# Appendix A. The $K$ operator, Heitler's equation and the Cayley form of $S$ in a rank-one model

## A.1 Conventions and general statement

Hartree atomic units are used, with lengths in $a_0$ and energies in $E_h$. A nonrelativistic electron with $H_0=-\tfrac12\nabla^2$ and energy $E=k^2/2>0$ is scattered by a Hermitian, short-range potential $V$. The free states are normalised in energy, $\langle E,\alpha|E',\alpha'\rangle=\delta_{\alpha\alpha'}\,\delta(E-E')$ with $\alpha=(l,m)$, so that their reduced radial functions are

$$u_{El}(r)=\sqrt{2k/\pi}\;r\,j_l(kr).\tag{A1}$$

The outgoing resolvent splits into a principal value and an on-shell part:

$$G^+=\frac{1}{E-H_0+i0}=G_P-i\pi\,\delta(E-H_0),\qquad G_P=\mathrm P\frac{1}{E-H_0}.$$

The operators $T$ and $K$ are defined by

$$T=V+VG^+T,\qquad K=V+VG_PK.\tag{A2}$$

We take $E$ such that $1-VG_P$ is invertible. Then $K=(1-VG_P)^{-1}V=V(1-G_PV)^{-1}$. The second form is the adjoint of the first, so $K$ is Hermitian. The equation for $T$ can be written $(1-VG_P)T=V-i\pi V\delta(E-H_0)T$, and applying the inverse gives Heitler's equation,

$$T=K-i\pi K\,\delta(E-H_0)\,T.\tag{A3}$$

Let bold letters denote matrices in $\alpha$ between free states of energy $E$. The delta function puts the intermediate states on this shell, so $\mathbf T=\mathbf K-i\pi\mathbf K\mathbf T$. Because $\mathbf K$ has real eigenvalues, $1+i\pi\mathbf K$ is invertible, and the relation $\mathbf S=1-2\pi i\,\mathbf T$ takes the Cayley form

$$\mathbf S=(1-i\pi\mathbf K)(1+i\pi\mathbf K)^{-1}.\tag{A4}$$

The factors $1\pm i\pi\mathbf K$ commute and are adjoints of each other, whence $\mathbf S^\dagger\mathbf S=1$. This step uses the Hermiticity of $\mathbf K$ and makes no use of (A2). Any Hermitian approximation to $\mathbf K$ therefore gives a unitary $\mathbf S$.

For a rotationally invariant potential the matrices are diagonal in $l$ and $m$. With $S_l=e^{2i\delta_l}=(1+i\tan\delta_l)/(1-i\tan\delta_l)$, equation (A4) becomes

$$\pi K_l=-\tan\delta_l.\tag{A5}$$

Phase shifts are defined modulo $\pi$ and are quoted between $-\pi/2$ and $\pi/2$.

## A.2 A potential built from one function

The smallest nonzero Hermitian potential has rank one. We take it to act in the $s$ wave, through one normalised reduced radial function:

$$V=-\lambda\,|g\rangle\langle g|,\qquad g(r)=\sqrt{2\beta}\,e^{-\beta r},\qquad \lambda,\beta>0.\tag{A6}$$

Two functions of energy determine the solution. The first is the on-shell weight, which follows from (A1):

$$w=\langle g|\delta(E-H_0)|g\rangle=\left[\int_0^\infty u_{E0}\,g\,dr\right]^2=\frac{4\beta k}{\pi(k^2+\beta^2)^2}.\tag{A7}$$

The second is $J=\langle g|G_P|g\rangle$. With intermediate energy $q^2/2$,

$$J=\frac{8\beta}{\pi}\,\mathrm P\!\int_0^\infty\frac{q^2\,dq}{(q^2+\beta^2)^2(k^2-q^2)}.$$

Since $\mathrm P\int_0^\infty dq/(k^2-q^2)=0$, the value of $q^2/(q^2+\beta^2)^2$ at $q=k$ may be subtracted from that factor. This removes the pole and leaves

$$J=\frac{8\beta}{\pi(k^2+\beta^2)^2}\int_0^\infty\frac{k^2q^2-\beta^4}{(q^2+\beta^2)^2}\,dq=\frac{2(k^2-\beta^2)}{(k^2+\beta^2)^2}.\tag{A8}$$

Together these give $\langle g|G^+|g\rangle=J-i\pi w=-2/(\beta-ik)^2$.

Inserting $K=\kappa|g\rangle\langle g|$ and $T=\tau|g\rangle\langle g|$ turns each of the equations (A2) into a linear equation for one number:

$$\kappa=-\frac{\lambda}{1+\lambda J},\qquad \tau=-\frac{\lambda}{1+\lambda(J-i\pi w)}.\tag{A9}$$

These separately obtained solutions can be compared with the general statement. The coefficient $\kappa$ is real, so $K$ is Hermitian. They also obey $1/\tau=1/\kappa+i\pi w$, or $\tau=\kappa-i\pi\kappa w\tau$, which is the operator equation (A3).

On shell, $K_0=\kappa w$ and $T_0=\tau w$. With the real abbreviations $b=\pi\lambda w$ and $x=-\lambda J$,

$$\pi K_0=-\frac{b}{1-x},\qquad \pi T_0=-\frac{b}{1-x-ib},\qquad S_0=1-2\pi iT_0=\frac{1-x+ib}{1-x-ib}.\tag{A10}$$

Dividing the numerator and denominator of $S_0$ by $1-x$ reproduces (A4). At an energy where $x=1$, the invertibility premise fails and $K_0$ has a pole. There $T_0=-i/\pi$ remains finite and $S_0=-1$.

The sign and the factor $\pi$ in (A5) can be checked against the wave function. The radial equation is

$$-\tfrac12u''-\tfrac12k^2u=\lambda\,g(r)\int_0^\infty g\,u\,dr'.$$

The function $u=\sin(kr+\delta_0)-\sin\delta_0\,e^{-\beta r}$ vanishes at the origin and has phase shift $\delta_0$. It makes both sides proportional to $e^{-\beta r}$, and their coefficients agree if

$$\tfrac12(k^2+\beta^2)\sin\delta_0=2\beta\lambda\left[\frac{\beta\sin\delta_0+k\cos\delta_0}{k^2+\beta^2}-\frac{\sin\delta_0}{2\beta}\right].$$

Solving for the tangent gives

$$\tan\delta_0=\frac{4\lambda\beta k}{(k^2+\beta^2)^2+2\lambda(k^2-\beta^2)}=\frac{b}{1-x}=-\pi K_0,\tag{A11}$$

in agreement with (A5).

## A.3 Unitarised Born phases for the static field of hydrogen

The static model of electron–hydrogen scattering consists of a fixed proton and a frozen $1s$ density $e^{-2r}/\pi$, without exchange or excitation. Its electrostatic potential energy is

$$V_{\rm st}(r)=-\left(1+\frac1r\right)e^{-2r}.$$

The first Born approximation $K\approx V_{\rm st}$ is Hermitian. By (A1) and (A5) it gives the unitarised Born phases

$$\tan\delta_l^{\rm UB}=b_l\equiv-2k\int_0^\infty j_l^2(kr)\,V_{\rm st}(r)\,r^2\,dr.$$

The Yukawa integral is $\int_0^\infty j_l^2(kr)\,e^{-\mu r}\,r\,dr=Q_l(1+\mu^2/2k^2)/2k^2$, where $Q_l$ is the Legendre function of the second kind. This integral and its $\mu$ derivative at $\mu=2$ yield

$$b_l=\frac1k\left[Q_l(z)-\frac{2}{k^2}Q_l'(z)\right],\qquad z=1+\frac{2}{k^2},\tag{A12}$$

and in particular

$$b_0=\frac{1}{2k}\left[\ln(1+k^2)+\frac{k^2}{1+k^2}\right].$$

The same matrix elements used as $T\approx V_{\rm st}$ give $S_l^{\rm B}=1+2ib_l$, for which $|S_l^{\rm B}|^2=1+4b_l^2$ exceeds one. The Cayley form gives $S_l^{\rm UB}=(1+ib_l)/(1-ib_l)$, of unit modulus. The partial cross sections $\sigma_l=\pi(2l+1)|1-S_l|^2/k^2$ are then

$$\sigma_l^{\rm B}=\frac{4\pi(2l+1)}{k^2}\,b_l^2,\qquad \sigma_l^{\rm UB}=\frac{\sigma_l^{\rm B}}{1+b_l^2}.$$

At $E$ = 30 eV the wave number is $k$ = 1.485 $a_0^{-1}$, and the first four partial waves have the following values.

| $l$ | $b_l$ | $\delta_l^{\rm UB}$ (rad) | $\lvert S_l^{\rm B}\rvert^2$ | $\sigma_l^{\rm B}$ ($a_0^2$) | $\sigma_l^{\rm UB}$ ($a_0^2$) |
|---|---|---|---|---|---|
| 0 | 0.624 | 0.558 | 2.5567 | 2.22 | 1.60 |
| 1 | 0.161 | 0.159 | 1.1031 | 0.441 | 0.429 |
| 2 | 0.0460 | 0.0459 | 1.0084 | 0.0602 | 0.0600 |
| 3 | 0.0135 | 0.0135 | 1.0007 | 0.00724 | 0.00724 |

Unitarisation lowers the $s$-wave cross section by 28 % and the $p$-wave cross section by 2.5 %.

## A.4 The rank-one model order by order

We assume the model range parameter $\beta$ = 2 $a_0^{-1}$ and fix $\lambda$ by requiring $b=b_0$ at 30 eV. The rank-one potential then has the same first-order $s$-wave element as $V_{\rm st}$ at this energy, while its higher orders belong to the model. Equations (A7), (A8) and (A11) give $\lambda$ = 2.02 $E_h$, $x$ = 0.189 and $\delta_0$ = 0.655 rad.

By (A10), the Born series of $K_0$ and $T_0$ in powers of $\lambda$ are geometric, with ratios $x$ and $\rho=x+ib$ respectively. They converge for $|x|<1$ and for

$$|\rho|=\frac{2\lambda}{k^2+\beta^2}<1.$$

Since $|x|<|\rho|$, the $K$ series of this model converges whenever the $T$ series does. Here $|\rho|$ = 0.652, so both converge.

Keeping $N$ terms of $K_0$ in (A4), or $N$ terms of $T_0$ in $S_0=1-2\pi iT_0$, gives

$$\tan\delta_0^{(N)}=(1-x^N)\tan\delta_0,\qquad S_T^{(N)}=1+2ib\,\frac{1-\rho^N}{1-\rho}.\tag{A13}$$

Each truncated $K_0$ is real, so the corresponding $S_K^{(N)}=\exp(2i\delta_0^{(N)})$ has unit modulus.

| $N$ | $\delta_0^{(N)}$ (rad) | $\lvert S_K^{(N)}\rvert^2$ | $\lvert S_T^{(N)}\rvert^2$ |
|---|---|---|---|
| 1 | 0.5578 | 1 | 2.557 |
| 2 | 0.6380 | 1 | 2.248 |
| 3 | 0.6522 | 1 | 1.090 |
| 4 | 0.6548 | 1 | 0.623 |
| $\infty$ | 0.6554 | 1 | 1 |

The truncated $T$ series creates flux in the first three orders and loses flux in the fourth. The Cayley form conserves flux at every order, and the truncation error resides in the phase: $\tan\delta_0^{(N)}$ has relative error $x^N$. For $N=1$, which is the unitarised Born approximation, $S$ is unitary although the phase lies 15 % below the closed-form phase of the model.

The truncated $T$ series and the Cayley form are compared in the figure through $|S^{(N)}|^2$ as a function of the coupling $\lambda$, at fixed $E$ = 30 eV and $\beta$ = 2 $a_0^{-1}$. The Cayley form gives one at every coupling and order, whereas the first four orders of the $T$ series all stay near one only at weak coupling and violate unitarity well before the series ceases to converge at $\lambda$ = 3.10 $E_h$, where $|\rho|=1$. The line $b=b_0$ marks the coupling of the table, $\lambda$ = 2.02 $E_h$.

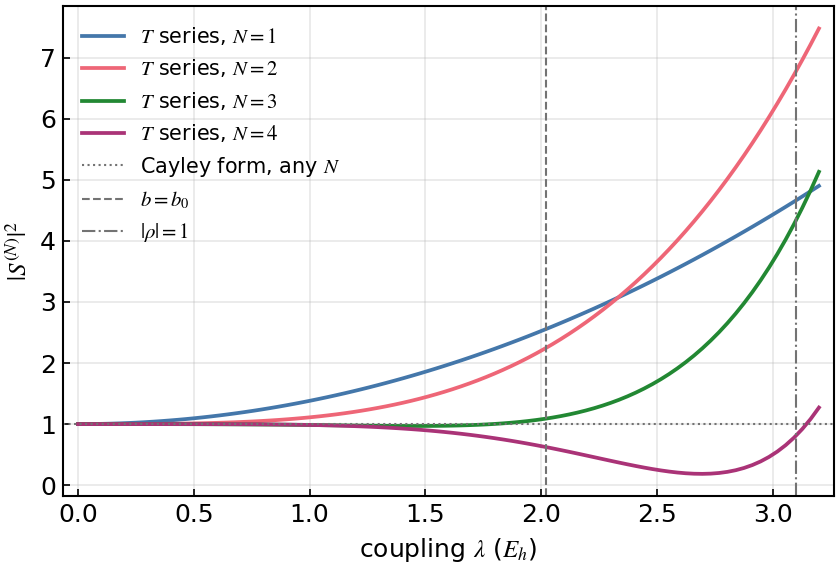

